\section*{Local Chern marker of an amorphous gyroscope network}

The first derivation in this section is wrong: it normalises the marker per site instead of per area.

\subsection*{Model and conventions}

Gyroscopes occupy the sites $\mathbf r_j=(x_j,y_j)$ of a planar network with three springs at each site. In the model, their horizontal tip displacements $\xi_j$ obey
\begin{equation}
\dot\xi_j=J\frac{\partial U}{\partial\xi_j},\qquad
U=\frac{\omega_g}{2}\sum_j|\xi_j|^2+\frac{\omega_s}{2}\sum_{\langle jl\rangle}\bigl[\mathbf n_{jl}\cdot(\xi_j-\xi_l)\bigr]^2\equiv\frac12\,\xi^{T}K\xi .
\end{equation}
Here $J$ rotates by $+\pi/2$, $\mathbf n_{jl}$ is the unit vector along a bond, and $\omega_g,\omega_s>0$. Thus $K$ is positive definite, and $w=K^{1/2}\xi$ obeys $i\dot w=Hw$ with the Hermitian matrix $H=iK^{1/2}JK^{1/2}$.

Let $P$ project onto the modes above a bulk frequency gap, and let $Q=1-P$. We assume that the gap exists, that the sites keep a minimum spacing, and that the $2\times2$ blocks $P_{jl}$ decay exponentially with distance in the bulk. With the diagonal position operators $x$ and $y$, the site marker is
\begin{equation}
c_j=-4\pi\,\mathrm{Im}\,\mathrm{tr}\,(PxQyP)_{jj}.
\label{eq:marker}
\end{equation}
For a periodic network with cell-periodic Bloch vectors $v_n$ spanning $P(\mathbf k)$, we take the Berry connection $i\sum_n\langle v_n|\nabla_{\mathbf k}v_n\rangle$. Its curl and the Chern number are
\begin{equation}
\Omega=-2\,\mathrm{Im}\,\mathrm{tr}\bigl(P\,\partial_{k_x}P\,\partial_{k_y}P\bigr),\qquad
C=\frac1{2\pi}\int_{\rm BZ}\Omega\,d^2k .
\label{eq:chern}
\end{equation}

\subsection*{The wrong attempt}

Repeat an amorphous patch of $N$ sites and area $A$ periodically, and treat lengths as pure numbers in some unit $\ell_0$. The Bloch transform, with phases $e^{-i\mathbf k\cdot(\mathbf r_j-\mathbf r_l)}$, turns $[x,P]$ into $i\partial_{k_x}P$. Since $PQ=0$ and $P[x,P]P=0$,
\begin{equation}
PxQyP=-P[x,P][y,P]P\;\longrightarrow\;P\,\partial_{k_x}P\,\partial_{k_y}P\,P .
\label{eq:bloch}
\end{equation}
Now equate the site average of a periodic operator $O$ with its Brillouin-zone integral:
\begin{equation}
\frac1N\sum_{j\in\rm patch}\mathrm{tr}\,O_{jj}=\int_{\rm BZ}\frac{d^2k}{(2\pi)^2}\,\mathrm{tr}\,O(\mathbf k)\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
For $O=PxQyP$, Eqs.~\eqref{eq:marker}--\eqref{eq:fault} give
\begin{equation}
C=C_{\rm site}\equiv\frac1N\sum_{j\in\rm patch}c_j\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Dilate the network by a factor $s$ at fixed $\omega_g$, $\omega_s$ and $\ell_0$. The bond directions are unchanged, and so are $K$, $H$, $P$ and the Chern number. But $x$ and $y$ each gain a factor $s$, so $C_{\rm site}$ gains $s^2$. Doubling all distances quadruples a supposed topological integer. The marker $c_j$ is an area, and dividing by a number of sites leaves it an area.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. For $O=1$ its left side is $2$, whereas its right side is $2N/A$, because $O(\mathbf k)$ has dimension $2N$ and the zone has area $(2\pi)^2/A$. The integral is a trace per unit area.

\subsection*{The mended derivation}

Take $M$ patches with periodic boundary conditions. The trace of $O$ is $M$ times its sum over one patch. It is also the sum of $\mathrm{tr}\,O(\mathbf k)$ over $M$ wave vectors, each occupying an area $(2\pi)^2/(MA)$. For $M\to\infty$,
\begin{equation}
\frac1A\sum_{j\in\rm patch}\mathrm{tr}\,O_{jj}=\int_{\rm BZ}\frac{d^2k}{(2\pi)^2}\,\mathrm{tr}\,O(\mathbf k).
\end{equation}
Equations~\eqref{eq:marker}--\eqref{eq:bloch} then yield
\begin{equation}
\frac1A\sum_{j\in\rm patch}c_j=-4\pi\int_{\rm BZ}\frac{d^2k}{(2\pi)^2}\left(-\frac{\Omega}{2}\right)=C .
\label{eq:right}
\end{equation}
The local Chern marker is therefore the dimensionless field $C(\mathbf r)=\sum_jc_j\,\delta(\mathbf r-\mathbf r_j)$, whose area average over a cell is $C$.

Its definition needs no periodicity. Because $PQ=0$, the origin in Eq.~\eqref{eq:marker} may be moved to $\mathbf r_j$. Insert $Q=1-P$; the Hermitian term $PxyP$ contributes no imaginary part. Exchanging the two intermediate sites in the remaining term conjugates the trace, so
\begin{equation}
c_j=4\pi\sum_{l,m}S_{jlm}\,\mathrm{Im}\,\mathrm{tr}\,(P_{jl}P_{lm}P_{mj}),
\end{equation}
where $S_{jlm}$ is the area of the triangle $jlm$, counted positive for anticlockwise order. The decay of $P$ makes this sum converge in the bulk of an aperiodic network. A bulk region $D$ of area $A_D$ is assigned the average $C_D=A_D^{-1}\sum_{j\in D}c_j$.

In a finite open sample, $\mathrm{Tr}(Pxy)$ and $\mathrm{Tr}(PxP\,PyP)$ are traces of products of two Hermitian matrices and hence real. Therefore
\begin{equation}
\sum_{{\rm all}\ j}c_j=-4\pi\,\mathrm{Im}\bigl[\mathrm{Tr}(Pxy)-\mathrm{Tr}(PxP\,PyP)\bigr]=0 .
\end{equation}
The sites outside $D$ together carry the compensating sum $-A_DC_D$. This sum rule cannot expose the slip, since zero divided by $N$ or by $A$ is zero.

\subsection*{Size of the error}

With units restored, Eqs.~\eqref{eq:wrong} and \eqref{eq:right} give $C_{\rm site}=CA/(N\ell_0^2)$. A periodic trivalent patch has $3N/2$ bonds. Euler's relation on the torus, $N-3N/2+N_p=0$, fixes the number of polygons at $N_p=N/2$. In terms of the mean polygon area $\bar A_p=A/N_p$,
\begin{equation}
C_{\rm site}=\frac{\bar A_p}{2\ell_0^2}\,C .
\end{equation}
The factor is independent of $N$ at fixed site density, so a larger patch does not reduce the error.

Choosing $\ell_0$ equal to the mean bond length $\ell$ hides the dependence on dilation but leaves a geometric factor. For the regular honeycomb it is $3\sqrt3/4=1.30$, an excess of 29.9\% for any nonzero $C$.

For a model amorphous network, assume $\ell=20$~mm, $\bar A_p=1000$~mm$^2$ and $C=1$. The area per site is 500~mm$^2$. With $\ell_0=\ell$ the wrong formula gives $C_{\rm site}=1.25$, too large by 25\%. With lengths in centimetres the same network gives $C_{\rm site}=5$, an integer but the wrong one. Dividing the summed marker by the area, as in Eq.~\eqref{eq:right}, returns $C=1$ in either unit.

The plot below shows both averages against the length unit $\ell_0$ for this network, with $\bar A_p=1000$~mm$^2$ and $C=1$ held fixed. The average per area equals $C$ for every $\ell_0$, whereas $C_{\rm site}$ falls as $\ell_0^{-2}$. The two agree only at $\ell_0=\sqrt{A/N}=22.4$~mm, where the area per site is one unit of area.

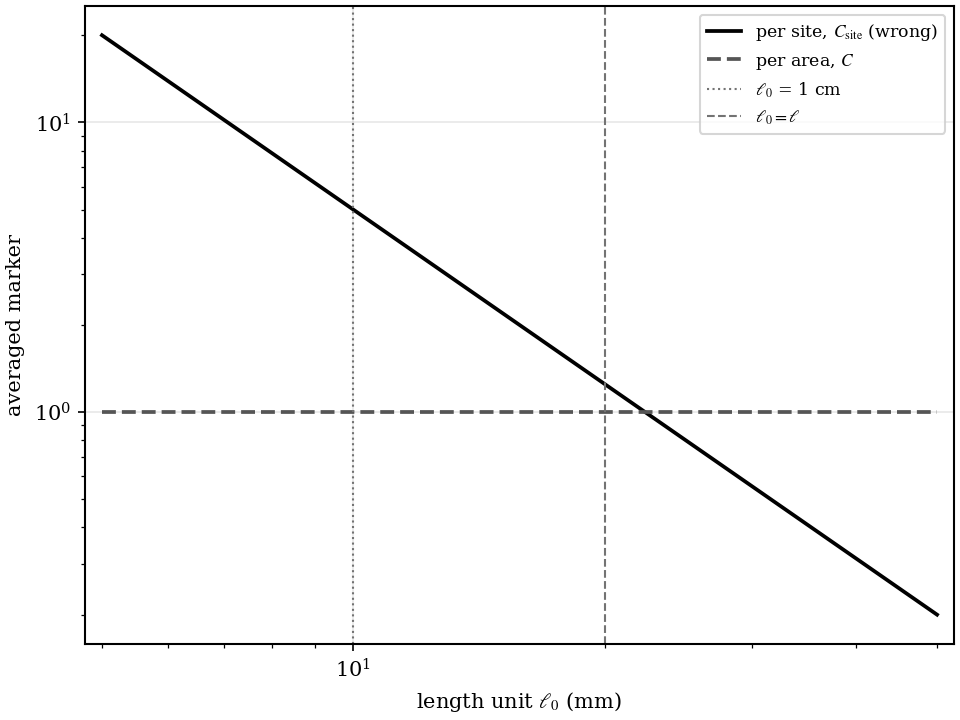

